# Self-acidification of pure water in a silica nanotrench: comments on the line for $h$

**The line.** Pure water fills a slit of gap $w$ between two fused-silica walls. Each wall carries $G$ moles of silanol per area, with intrinsic acidity constant $K_a$. If the protons released by the silanols are the only counterions and the potential is flat across the gap, the interior proton concentration is

$$h=\frac{-K_a+\sqrt{K_a^2+8GK_a/w}}{2},\qquad h\gg h_b ,$$

where $h_b$ is the proton concentration of bulk pure water.

**The problem.** Find $G$ and $K_a$, with their uncertainties, from the readings below. They are made for this exercise and rounded as data are.

| Reading | Value | Relative standard uncertainty |
|---|---|---|
| gap $w$ | 20.0 nm | 2.5 % |
| current $I$ along the slit | 0.195 nA | 2 % |
| exchangeable hydrogen $n$ on a silica powder | 1.62 × 10⁻⁵ mol | 3 % |
| surface area $A$ of that powder | 2.00 m² | 2 % |

The voltage between the two ends of the slit is $U$ = 0.1 V. The slit is $B$ = 1 mm broad and $L$ = 0.1 mm long in the direction of the current, and the temperature is $T$ = 298 K. These four values are taken as free of error. A pressure difference holds the net flow of liquid at zero. The powder is dry, has the same silanol density as the slit walls, and gives up one hydrogen per silanol.

Three parameters are assumed: a proton mobility $\mu$ = 3.6 × 10⁻³ cm²/(V s), a relative permittivity of the water $\varepsilon_r$ = 78, and a bulk level $h_b$ = 10⁻⁴ mol/m³. What is inferred with them belongs to this model slit.

**Conventions.** Concentrations are in mol/m³ and the solution is ideal, so mass action is written in concentrations. $F$ is the Faraday constant and $R$ the gas constant. The acidity exponent is $\mathrm{p}K_a=-\log_{10}[K_a/(1\ \mathrm{mol/L})]$. Silanols release protons but do not take up a second one.

## Comment 1. Where the 8 comes from

Let $\alpha$ be the fraction of silanols that have released their proton. Mass action at the wall reads

$$K_a=\frac{h\,\alpha}{1-\alpha}\quad\Longrightarrow\quad \alpha=\frac{K_a}{K_a+h}.$$

The concentration in this law is the one next to the wall. A flat potential makes it equal to the concentration everywhere else in the gap, so one symbol $h$ serves for both.

Per unit area of slit, the water holds $hw$ moles of protons and the two walls together hold $2G\alpha$ moles of negative sites. Neutrality gives

$$hw=\frac{2GK_a}{K_a+h}\quad\Longrightarrow\quad h^2+K_ah-\frac{2GK_a}{w}=0 .$$

The discriminant is $K_a^2+4\cdot 2GK_a/w$. The 8 is therefore the 4 of the quadratic formula times the 2 of the two walls.

The product of the two roots is $-2GK_a/w$, which is negative. Exactly one root is positive, and it is the one with the plus sign.

## Comment 2. What "acid" means when the slit is open

Suppose the slit is in equilibrium with a reservoir of pure water. The interior then sits at a potential $V_D$ relative to the reservoir, and

$$h=h_b\,e^{-FV_D/RT},\qquad [\mathrm{OH^-}]=h_b\,e^{+FV_D/RT}.$$

The proton concentration inside is raised, while the electrochemical potential of the protons is the same inside and outside. The potential that makes up the difference is $V_D=-(RT/F)\ln(h/h_b)$.

The product of the two concentrations is $h_b^2$, whatever $V_D$ is. A sealed slit obeys the same product through the self-ionisation of water. Open and sealed slits therefore share one charge balance, and the line for $h$ holds for both.

## Comment 3. Where "far above the bulk level" enters

With hydroxide kept, neutrality becomes

$$h-\frac{h_b^2}{h}=\frac{2GK_a}{w(K_a+h)} .$$

Write $\epsilon=(h_b/h)^2$, so that the left side is $h(1-\epsilon)$. Take logarithms and let $\epsilon$ grow from zero to a small value. If $h$ rises by the fraction $\delta$, then to first order

$$\delta-\epsilon=-\frac{h}{K_a+h}\,\delta\quad\Longrightarrow\quad \delta=\epsilon\,\frac{K_a+h}{K_a+2h}.$$

The factor behind $\epsilon$ lies between 1/2 and 1. Dropping hydroxide thus understates $h$ by a fraction between $\epsilon/2$ and $\epsilon$. The condition on $h$ is a condition on the square of $h_b/h$.

## Comment 4. From the current to the protons

The quadratic for $h$ contains no coordinate along the slit, so with uniform walls $h$ is the same all along it. No diffusion current flows, and the protons move by migration.

The field $U/L$ also pulls on the liquid, because the water carries the charge density $Fh$. This body force is uniform across the gap. The pressure difference that stops the net flow supplies a uniform force of the opposite sign, so the two cancel at every point and the liquid is at rest. No current is carried by flow. The required pressure difference is $FhU$.

The current is therefore

$$I=F\mu h\,\frac{U}{L}\,wB .$$

Gap and concentration appear in it as a product. Define the areal amount of protons

$$S\equiv hw=\frac{IL}{F\mu BU}.$$

The current fixes $S$ without any knowledge of the gap. The reading of $w$ is needed for the step from $S$ to $h=S/w$.

For the readings above, $S$ = 5.61 × 10⁻⁹ mol/m² and $h$ = 0.281 mol/m³. This is 2810 times the bulk level. Three quantities from the earlier comments can now be evaluated:

- The interior potential is $V_D$ = −204 mV.
- The hydroxide term is $\epsilon$ = 1.27 × 10⁻⁷, so the premise of Comment 3 is met.
- The pressure difference is 2710 Pa.

## Comment 5. Turning the line round

The silanol density follows from the powder:

$$G=\frac{n}{A}.$$

Its value is 8.10 × 10⁻⁶ mol/m², or 4.88 silanols per nm².

For $K_a$ there is no need to invert the square root. Put $h=S/w$ into the neutrality condition $S(K_a+S/w)=2GK_a$ and collect $K_a$:

$$K_a=\frac{S^2}{w\,(2G-S)} .$$

A positive $K_a$ requires $S<2G$: the water cannot hold more released protons than there are silanols. The readings satisfy this.

The result is $K_a$ = 9.73 × 10⁻⁵ mol/m³, which is $\mathrm{p}K_a$ = 7.01. The dissociated fraction is $\alpha=S/2G$ = 3.47 × 10⁻⁴.

Inserting $G$ and $K_a$ into the line for $h$ returns the $h$ of Comment 4, which closes the loop.

## Comment 6. How errors in the data carry through

Take the logarithm of the inverted formula:

$$\ln K_a=2\ln S-\ln w-\ln(2G-S).$$

Differentiate, and use $S=2G\alpha$ in the last term:

$$\frac{dK_a}{K_a}=\frac{2-\alpha}{1-\alpha}\,\frac{dS}{S}-\frac{1}{1-\alpha}\,\frac{dG}{G}-\frac{dw}{w}.$$

Since $S\propto I$ and $G=n/A$, the relative errors are $dS/S=dI/I$ and $dG/G=dn/n-dA/A$. Let $r_I,r_n,r_A,r_w$ be the relative standard uncertainties of the table. For independent errors, to first order,

$$r_G^2=r_n^2+r_A^2,\qquad r_K^2=\left(\frac{2-\alpha}{1-\alpha}\right)^2r_I^2+\frac{r_G^2}{(1-\alpha)^2}+r_w^2 .$$

| Source | Factor on its relative error | Contribution to $r_K$ |
|---|---|---|
| current | 2.00 | 4.00 % |
| silanol density | −1.00 | 3.61 % |
| gap | −1 | 2.5 % |

The sum in quadrature is $r_K$ = 5.94 %, and $r_G$ = 3.61 %. The uncertainty of $\mathrm{p}K_a$ is $r_K/\ln 10$ = 0.026.

The assumed mobility enters through $S\propto 1/\mu$. A relative error in $\mu$ therefore acts with the factor of the current and the opposite sign. It is not part of $r_K$, so the stated uncertainty holds for the assumed $\mu$.

## Comment 7. The two answers are not independent

Both $G$ and $K_a$ use the powder reading. Too large a value of $G$ produces too small a value of $K_a$. The correlation coefficient of their relative errors is

$$\rho=-\frac{r_G}{(1-\alpha)\,r_K},$$

here −0.607.

Now add $dG/G$ to the expression for $dK_a/K_a$. The factor on $dG/G$ becomes $1-1/(1-\alpha)=-\alpha/(1-\alpha)$, so

$$\frac{d(GK_a)}{GK_a}=\frac{2-\alpha}{1-\alpha}\,\frac{dS}{S}-\frac{\alpha}{1-\alpha}\,\frac{dG}{G}-\frac{dw}{w}.$$

With the small $\alpha$ found here, the error of the silanol count almost drops out. The product $GK_a$ has a relative uncertainty of 4.72 %, which is below that of $K_a$.

The reason is visible in the line itself. Since $K_a=h\alpha/(1-\alpha)$ and $hw=2G\alpha$,

$$h^2=\frac{2GK_a}{w}\,(1-\alpha).$$

For small $\alpha$ the slit responds to the two parameters almost only through their product.

## Comment 8. Why a second gap does not replace the powder

It is tempting to drop the powder and measure the current in two slits, with gaps $w_1$ and $w_2$. There are then two equations for two unknowns. Each slit obeys $S_i^2/w_i+K_aS_i=2GK_a$, and subtraction eliminates $G$:

$$K_a=\frac{S_1^2/w_1-S_2^2/w_2}{S_2-S_1}.$$

The algebra is sound, but the numerator is a difference of two nearly equal numbers when $\alpha$ is small. Differentiating with respect to $S_1$ gives the error factor

$$\frac{\partial\ln K_a}{\partial\ln S_1}=\frac{S_1\,(2h_1+K_a)}{K_a\,(S_2-S_1)},\qquad h_1=\frac{S_1}{w_1}.$$

Let $w_1$ be the present gap and $w_2$ = 40 nm, and let the flat-potential line with the inferred parameters supply $S_2$. The factor is then 1.39 × 10⁴. To keep the resulting error of $K_a$ at 10 %, the relative error of the first current would have to be 7.18 × 10⁻⁴ %. With the powder, the factor on the current is 2.00.

## Comment 9. What "flat potential" costs

The premise can be tested, because the potential of a slit that holds nothing but counterions is known in closed form. Let $y$ be the distance from the midplane, $\psi=FV/RT$ with $\psi=0$ at the midplane, and $h_m$ the midplane concentration. With $\varepsilon=\varepsilon_r\varepsilon_0$, the Poisson–Boltzmann equation is

$$\psi''=-\frac{F^2h_m}{\varepsilon RT}\,e^{-\psi}.$$

It is solved by $\psi=2\ln\cos(ky)$ with $k^2=F^2h_m/(2\varepsilon RT)$, since then $\psi''=-2k^2/\cos^2(ky)$ and $e^{-\psi}=1/\cos^2(ky)$.

Set $X=kw/2$. The mean and wall concentrations are

$$\bar h=h_m\frac{\tan X}{X},\qquad h_s=\frac{h_m}{\cos^2X}\quad\Longrightarrow\quad \frac{h_s}{\bar h}=\frac{2X}{\sin 2X}.$$

Eliminating $h_m$ in favour of the mean gives the equation for $X$:

$$X\tan X=\phi,\qquad \phi\equiv\frac{F^2\bar h\,w^2}{8\,\varepsilon RT}.$$

Keep reading the current as migration, so that it still gives $S=\bar hw$. Then $\alpha=S/2G$ is unchanged, and mass action now takes the wall concentration: $K_a=h_s\alpha/(1-\alpha)$. The inferred constant is multiplied by $2X/\sin 2X$, which exceeds 1.

For the present slit $\phi$ = 0.0764 and the factor is 1.051. The flat-potential value of $K_a$ must be raised by 5.1 %. This shift has a known sign and is smaller than $r_K$. It lowers $\mathrm{p}K_a$ from 7.01 to 6.99.

## Comment 10. Which premise gives way first in a wider slit

For small $\alpha$, Comment 7 gives $h\propto w^{-1/2}$, hence $\phi\propto w^{3/2}$. On the flat-potential line, the value $\phi=1$ is reached at the gap $w\,\phi^{-2/3}$, with $w$ and $\phi$ those of the present slit. This is 111 nm. With the mean taken from that line, the wall concentration there would be 1.74 times the mean, so the potential can no longer be treated as flat.

The proton concentration climbs steeply towards the walls in the wider slit, whereas in the present one it stays close to the flat-potential level. The curves show the local concentration $h_m/\cos^2(ky)$ divided by the mean $\bar h$, for the present slit with $\phi$ = 0.0764 and for the gap of 111 nm with $\phi=1$. At the midplane the concentration is 0.975 times the mean in the present slit and 0.740 times the mean at the wider gap.

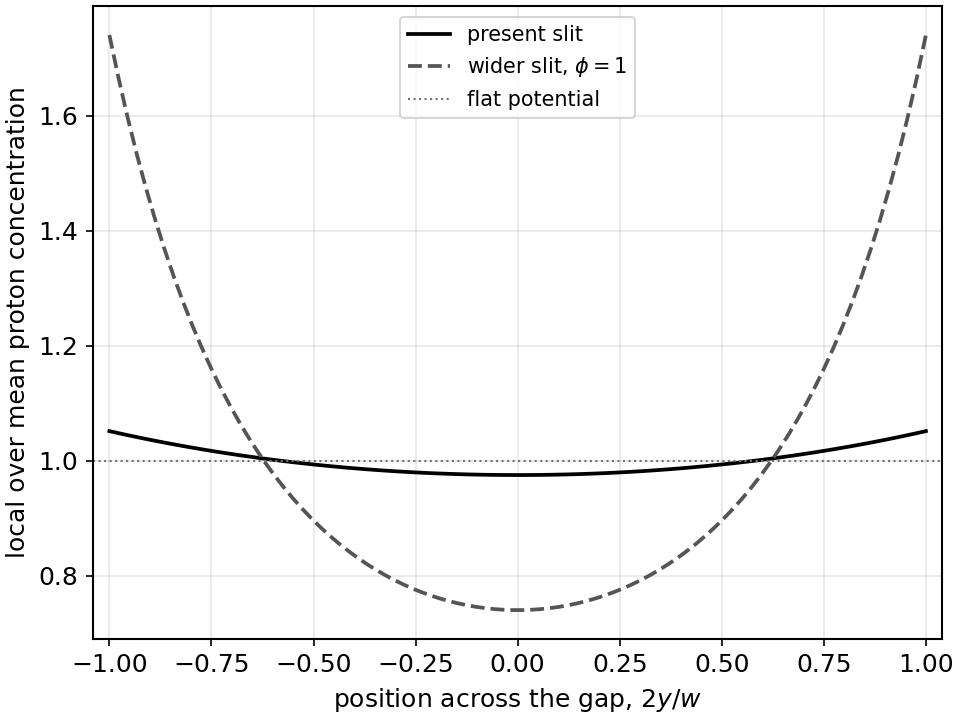

At the same gap the line for $h$ still gives 1190 times the bulk level. As the slit widens, the flat potential is lost while the condition $h\gg h_b$ is still met.

## Answer

| Quantity | Value | Relative standard uncertainty |
|---|---|---|
| $G$ | 8.10 × 10⁻⁶ mol/m² | 3.61 % |
| $K_a$, flat potential | 9.73 × 10⁻⁵ mol/m³ | 5.94 % |
| $K_a$, wall concentration from Comment 9 | 1.02 × 10⁻⁴ mol/m³ | 5.94 % |

The last row carries over the uncertainty of the flat-potential value; the errors of the correction factor itself are left out. All three rows rest on the stated premises, and the two values of $K_a$ also rest on the assumed mobility.